# Two-level pseudo-Jahn–Teller instability

An ion at a symmetric lattice site can lower its energy by moving off centre even when its electronic ground state is non-degenerate. The displacement mixes the ground state with an excited state of opposite parity. The centre becomes unstable when the resulting energy gain outweighs the elastic cost. This page derives the threshold, the displacement and the energy gained.

## Premises and conventions

The model system is a Cu⁺ ion on a cation site of a cubic gate oxide. The site is assumed to have full octahedral symmetry, including inversion. The neighbours stay fixed, and $Q$ is the displacement of the ion along a fourfold axis $z$, with $Q=0$ at the centre.

Two electronic states are kept, both taken at $Q=0$:

- $|g\rangle$, the closed-shell state $3d^{10}$. It is even under inversion and invariant under the site group.
- $|u\rangle$, a spin singlet built from $3d^9 4p$. It is odd under inversion and transforms like $z$.

The partners of $|u\rangle$ that transform like $x$ and $y$ drop out. A displacement along $z$ preserves the mirror operations $x\to-x$ and $y\to-y$. Each partner is odd under one of these operations, while $|g\rangle$ and $|u\rangle$ are even under both, so no matrix element connects them.

The energies of $|g\rangle$ and $|u\rangle$ at the centre are $-D$ and $+D$, with $D>0$. **The full gap is therefore $2D$**, and the zero of energy lies at its midpoint.

The nuclei are treated as classical and at rest, so the eigenvalues of the electronic problem at fixed $Q$ serve as potential energies.

## Step 1: the energy matrix

Expand the Hamiltonian at fixed nuclei, including the repulsion between nuclei, to second order:

$$H(Q)=H_0+\mathcal V\,Q+\tfrac12\mathcal W\,Q^2 .$$

Inverting the electron coordinates and reversing $Q$ together leaves $H$ unchanged. Hence $\mathcal V$ is odd under inversion of the electrons and $\mathcal W$ is even. Parity then gives:

- $\langle g|\mathcal V|g\rangle=\langle u|\mathcal V|u\rangle=0$, so neither state alone exerts a force on the ion at the centre.
- $\langle g|\mathcal W|u\rangle=0$, so the mixing has no quadratic term.
- $\langle g|\mathcal V|u\rangle=F$ is allowed. The phases of the states are chosen so that $F$ is real and positive; the case $F=0$ is excluded.

One more premise is that both states have the same stiffness before mixing: $\langle g|\mathcal W|g\rangle=\langle u|\mathcal W|u\rangle=K>0$. In the basis $(|g\rangle,|u\rangle)$ the matrix is then

$$U(Q)=\tfrac12KQ^2\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}-D&FQ\\FQ&D\end{pmatrix}.$$

## Step 2: the two sheets

The second matrix has trace zero and determinant $-(D^2+F^2Q^2)$. Its eigenvalues are therefore $\pm s$, where

$$s(Q)=\sqrt{D^2+F^2Q^2}\;\ge D .$$

The first matrix shifts both eigenvalues equally, so

$$V_\pm(Q)=\tfrac12KQ^2\pm s(Q).$$

On the upper sheet both terms grow with $|Q|$, so $V_+$ has a single minimum, at the centre. The instability can occur on the lower sheet $V_-$.

## Step 3: curvature at the centre

From $s^2=D^2+F^2Q^2$ it follows that $s'=F^2Q/s$. Differentiating $V_-$ twice gives

$$V_-'=KQ-\frac{F^2Q}{s},$$

$$V_-''=K-\frac{F^2}{s}+\frac{F^4Q^2}{s^3}=K-\frac{F^2D^2}{s^3},$$

where the last form uses $s^2-F^2Q^2=D^2$. At $Q=0$ we have $s=D$, so

$$\boxed{V_-''(0)=K-\frac{F^2}{D}}$$

Second-order perturbation theory gives the same softening. The coupling $FQ$ across the gap $2D$ lowers the ground state by $F^2Q^2/(2D)$, which contributes $-F^2/D$ to the curvature.

Define the energy

$$E_0=\frac{F^2}{2K}.$$

Its meaning follows from the limit $D\to0$. There $V_-=\tfrac12KQ^2-F|Q|$, whose minimum value is $-E_0$, at $|Q|=F/K$. Thus $E_0$ is the relaxation energy that the coupling would provide if there were no splitting.

The curvature at the centre is negative when

$$\boxed{D<\frac{F^2}{K}=2E_0}$$

In terms of the full gap, the condition reads $2D<4E_0$.

## Step 4: the minima

Use $s$ as the variable in place of $Q$. Since $Q^2=(s^2-D^2)/F^2$ and $K/(2F^2)=1/(4E_0)$,

$$V_-=\frac{s^2-D^2}{4E_0}-s .$$

Completing the square gives

$$V_-=\frac{(s-2E_0)^2}{4E_0}-E_0-\frac{D^2}{4E_0},\qquad s\ge D .$$

The square is smallest where $s$ comes closest to $2E_0$. Because $s$ starts at $D$ and rises with $|Q|$, there are two cases.

**Case $D\ge2E_0$.** The value $2E_0$ is not passed as $s$ rises from $D$. The square grows with $s$, and the lowest point is $s=D$, which is $Q=0$. The ion stays on centre. This includes the threshold $D=2E_0$, where the curvature vanishes. The expansion

$$V_-=-D+\tfrac12\left(K-\frac{F^2}{D}\right)Q^2+\frac{F^4}{8D^3}Q^4+\dots$$

shows that the positive quartic term then holds the ion at the centre.

**Case $D<2E_0$.** The square vanishes at $s=2E_0$, which is reached at two displacements $\pm Q_m$. Solving $D^2+F^2Q_m^2=4E_0^2$ and using $2E_0=F^2/K$ gives

$$\boxed{Q_m^2=\frac{F^2}{K^2}-\frac{D^2}{F^2}}$$

These are the lowest points of $V_-$ along the whole line, because a square cannot be negative.

## Step 5: depth of the wells

At the minima the square is zero, so

$$V_-(Q_m)=-E_0-\frac{D^2}{4E_0}.$$

At the centre $V_-(0)=-D$. The energy gained by moving off centre is therefore

$$V_-(0)-V_-(Q_m)=E_0-D+\frac{D^2}{4E_0},$$

$$\boxed{\Delta E=\frac{(2E_0-D)^2}{4E_0}}$$

This depth is also the height of the central barrier between the two wells along $Q$. It is quadratic in the margin $2E_0-D$ by which the threshold is passed. Since $D>0$, the factor $(2E_0-D)/(4E_0)$ is below $\tfrac12$, so the depth is less than half the margin.

## Step 6: what the off-centre ion looks like

**Stiffness.** Insert $s=2E_0$ and $F^2=2KE_0$ into the general expression for $V_-''$:

$$V_-''(Q_m)=K\left(1-\frac{D^2}{4E_0^2}\right).$$

This is positive for $D<2E_0$, which confirms that the points are minima. It is smaller than $K$ and tends to zero at the threshold.

**Vertical gap.** The sheets are separated by $2s$. At the minima this equals $4E_0$, whatever the value of $D$. The gap has thus grown from $2D$ to $4E_0$ during the relaxation.

**Mixing.** Write the lower state as $c_g|g\rangle+c_u|u\rangle$. The first row of the eigenvalue equation, with eigenvalue $-s$ for the second matrix in Step 1, is

$$(s-D)\,c_g+FQ\,c_u=0\quad\Rightarrow\quad\frac{c_u}{c_g}=-\frac{s-D}{FQ}\qquad(Q\neq0).$$

With normalisation and $F^2Q^2=(s-D)(s+D)$, the weight of the excited state is

$$c_u^2=\frac{(s-D)^2}{(s-D)^2+F^2Q^2}=\frac12\left(1-\frac Ds\right).$$

At the minima this becomes $\tfrac12\left[1-D/(2E_0)\right]$. The ratio $c_u/c_g$ changes sign with $Q$, so the two wells carry opposite admixtures and are mirror images of each other.

## Range of validity

The results rest on two electronic states, coupling linear in $Q$, equal stiffness $K$ in both states, fixed neighbours and classical nuclei. A negative curvature along $z$ is enough to make the centre unstable. The points $\pm Q_m$ are minima along the $z$ line; their stability against sideways displacement is a separate question that this two-state calculation does not address.

## Numerical illustration: Cu⁺ in a model gate oxide

The three parameters below are assumed for the model system:

- full gap at the centre: $2D$ = 3.0 eV
- stiffness before mixing: $K$ = 5.0 eV/Å²
- coupling between the $3d^{10}$ and $3d^9 4p$ states: $F$ = 3.0 eV/Å

**Threshold.** Half the gap is $D$ = 1.50 eV, and $2E_0=F^2/K$ = 1.80 eV. Since $D<2E_0$, the centre is unstable. Its curvature is $K-F^2/D$ = −1.00 eV/Å².

**Displacement.** The formula for $Q_m^2$ gives $Q_m$ = 0.332 Å on either side of the centre.

**Depth.** The boxed formula gives $\Delta E$ = 25.0 meV. The separate contributions show where this comes from:

| Contribution on moving from $0$ to $Q_m$ | Energy (eV) |
|---|---|
| Elastic cost, $\tfrac12KQ_m^2$ | 0.275 |
| Electronic gain, $2E_0-D$ | 0.300 |
| Net gain, $\Delta E$ | 0.0250 |

Most of the electronic gain is spent on the elastic cost, so the wells are shallow compared with either contribution.

**State of the relaxed ion.** The excited state has a weight of 8.33 % in the lower state at $\pm Q_m$. The vertical gap rises from 3.0 eV at the centre to $4E_0$ = 3.60 eV at the minima. The stiffness in each well is 1.53 eV/Å², below the unmixed value $K$.

With the same $K$ and $F$, the model ion would remain on centre if its full gap at $Q=0$ were 3.60 eV or more. At the assumed gap it instead settles 0.332 Å off centre, with a net energy gain of 25.0 meV.

Below the threshold gap the lower sheet has two wells, whereas at the threshold and above it there is a single minimum at the centre. The plot shows this for three values of the full gap $2D$, with $K$ = 5.0 eV/Å² and $F$ = 3.0 eV/Å held fixed and each energy measured from its value at $Q=0$.

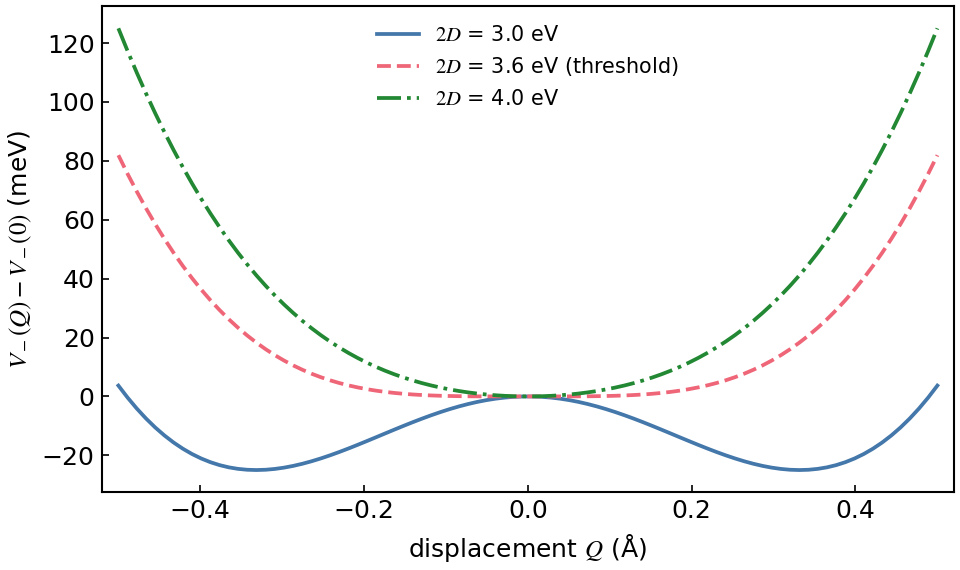

